**The pulse.** An inductance $L$ carrying $I_0$, in series with a supply $V_{DD}$, discharges into a diode of area $A$ at constant avalanche voltage $V_B>V_{DD}$. From $L\dot I=V_{DD}-V_B$, the current is $I_0(1-t/t_0)$, with $t_0=LI_0/(V_B-V_{DD})$. The diode absorbs $E=V_BI_0t_0/2$, at initial flux $q_0=V_BI_0/A$.

**Three groups.** Assume one-dimensional conduction in an initially isothermal slab of thickness $d$, with insulated faces, constant conductivity $k$ and constant volumetric heat capacity $\rho c$. Heat is released uniformly at depths $x<w\le d$. Put $D=k/(\rho c)$ and $\ell=\sqrt{Dt_0}$. The peak surface rise and $q_0,t_0,k,\rho c,w,d$ involve four dimensions, leaving three groups:

$$\Delta T_{\max}=\frac{q_0\ell}{k}F(\omega,\delta),\qquad\omega=\frac w\ell,\quad\delta=\frac d\ell.$$

With $s=t/t_0\le1$, $\xi=x/\ell$ and $\theta=k\Delta T/(q_0\ell)$, the heat equation is $\theta_s=\theta_{\xi\xi}+(1-s)/\omega$, sourceless beyond $\xi=\omega$. Laplace transformation (variable $p^2$) and matching there give the surface response

$$\theta(s)=\int_0^s(1-s+u)\,g(u)\,du,\qquad\hat g=\frac1{\omega p^2}\left[1-\frac{\sinh p(\delta-\omega)}{\sinh p\delta}\right].$$

**Surface heating, semi-infinite solid** ($\omega\to0$, $\delta\to\infty$). Here $\hat g=1/p$ and $g=1/\sqrt{\pi u}$, so $\theta_0=(2s^{1/2}-\tfrac43s^{3/2})/\sqrt\pi$. This peaks at $t_0/2$, with $F=a\equiv2\sqrt2/(3\sqrt\pi)$:

$$\Delta T_*=\frac{2\sqrt2}{3}\,\frac{V_BI_0\sqrt{t_0}}{A\sqrt{\pi k\rho c}}.$$

**Shallow source** ($\omega\ll1$, $\delta\to\infty$). Expanding $\hat g=(1-e^{-p\omega})/(\omega p^2)$ gives $\theta\simeq\theta_0-\omega(1-s)/2+\omega^2\theta_0'/6$. Since $\theta_0'(\tfrac12)=0$ and $\theta_0''(\tfrac12)=-3a$, the peak moves to $s\simeq\tfrac12+\omega/(6a)$, and

$$F\simeq a-\frac\omega4+\frac{\omega^2}{24a}.$$

**Deep source** ($\omega\gg1$, $\delta\to\infty$). The same transform inverts to $g=\operatorname{erf}[\omega/(2\sqrt u)]/\omega$. Replacing erf by 1 gives adiabatic heating, peaking at $s=1$. Conduction subtracts $\omega^{-1}\int_0^1u\operatorname{erfc}[\omega/(2\sqrt u)]\,du$; expansion about the upper limit yields

$$F\simeq\frac1{2\omega}\left[1-\frac{16\,e^{-\omega^2/4}}{\sqrt\pi\,\omega^3}\right].$$

**Thick die** ($\delta\gg1$, $\omega\to0$). Now $\hat g=\coth(p\delta)/p$, so $g=(1+2\sum_{n\ge1}e^{-n^2\delta^2/u})/\sqrt{\pi u}$. Integrating the $n=1$ term at $s=\tfrac12$, again about the upper limit, gives

$$F\simeq a+\frac{e^{-2\delta^2}}{\sqrt{2\pi}\,\delta^2}.$$

**Thin die** ($\delta\ll1$, $\omega\to0$). Expand $\hat g\simeq1/(\delta p^2)+\delta/3-\delta^3p^2/45$. For $s\gg\delta^2$, $\theta=(s-s^2/2)/\delta+\delta(1-s)/3+\delta^3/45$. The peak lies at $s=1-\delta^2/3$, with

$$F\simeq\frac1{2\delta}+\frac{7\delta^3}{90}.$$

**Crossovers.** The asymptotes $1/(2\omega)$ and $1/(2\delta)$ meet $a$ at pulse lengths

$$t_w=\frac{32w^2}{9\pi D},\qquad t_d=\frac{32d^2}{9\pi D}.$$

For $w\ll d$, write $\Delta T_{\max}=E/(\rho cAh)$. To leading order:

| Regime | Effective depth $h$ | Peak time | $\Delta T_{\max}$ at fixed $E$ |
|---|---|---|---|
| $t_0\ll t_w$ | $w$ | $t_0$ | constant |
| $t_w\ll t_0\ll t_d$ | $\ell/(2a)$ | $t_0/2$ | $\propto t_0^{-1/2}$ |
| $t_0\gg t_d$ | $d$ | $t_0$ | constant |

**Circuit scaling.** With $v=V_{DD}/V_B$, $\Delta T_*\propto I_0^{3/2}\sqrt{LV_B/(1-v)}/A$. A small supply voltage therefore contributes a factor $1+v/2$. As $v\to1$, $t_0$ passes $t_d$, and the rise follows $E=LI_0^2/[2(1-v)]$ instead.

**A small GaN diode.** Take $k$ = 210 W/(m K) (compiled value at 300 K, Toher 2017). The model's assumed parameters are $\rho c$ = 3 J/(cm³ K), $V_B$ = 600 V, $A$ = 0.1 mm², $w$ = 4 µm and $d$ = 100 µm.

Driving it with $I_0$ = 1 A, $V_{DD}$ = 100 V and $L$ = 0.5 mH gives $t_0$ = 1 µs, $E$ = 0.300 mJ and $\ell$ = 8.37 µm. Thus $\omega$ = 0.478 and $\delta$ = 12.0, and the pulse lies between $t_w$ = 0.259 µs and $t_d$ = 162 µs.

For $\delta\to\infty$, surface heating gives $\Delta T_*$ = 127 K, and the shallow-source expansion gives 103 K. Maximising the response with the full erf kernel gives 102 K at 0.635 µs: the source depth lowers this model's peak by 20%.

The plot below shows the peak rise against source depth $w$ for the same pulse ($t_0$ = 1 µs, $E$ = 0.300 mJ) and $\delta\to\infty$. The surface-heating limit $\Delta T_*$ and the adiabatic limit $E/(\rho cAw)$ meet at $w$ = 7.86 µm, where $t_w=t_0$, and the full result lies furthest below them there. The shallow-source expansion follows the full result closely at the example's depth but overestimates it for deeper sources, where the adiabatic limit takes over.

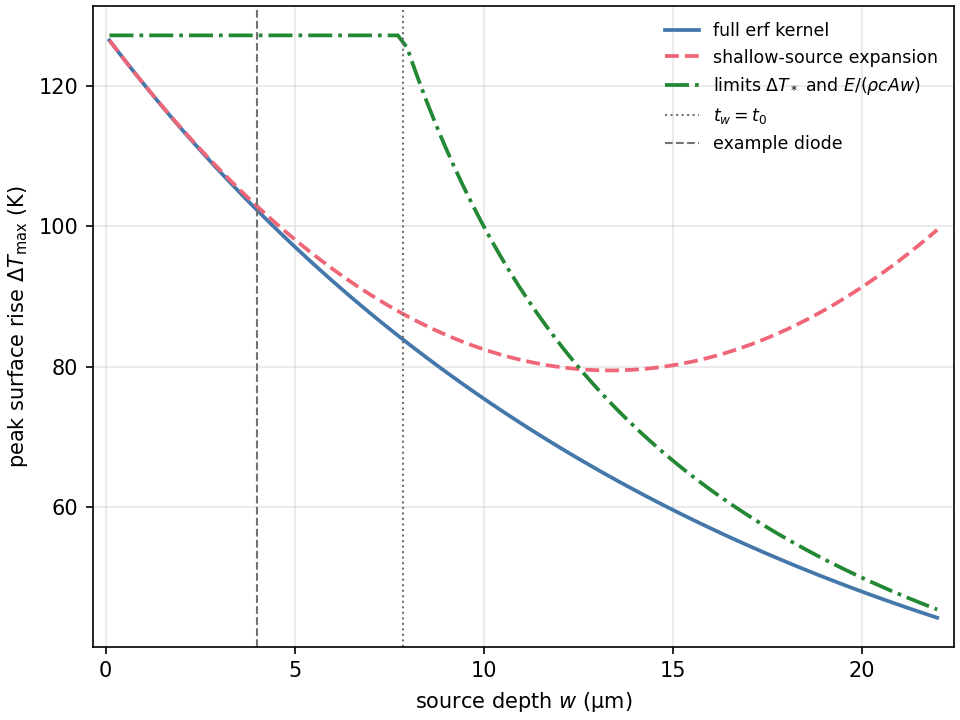

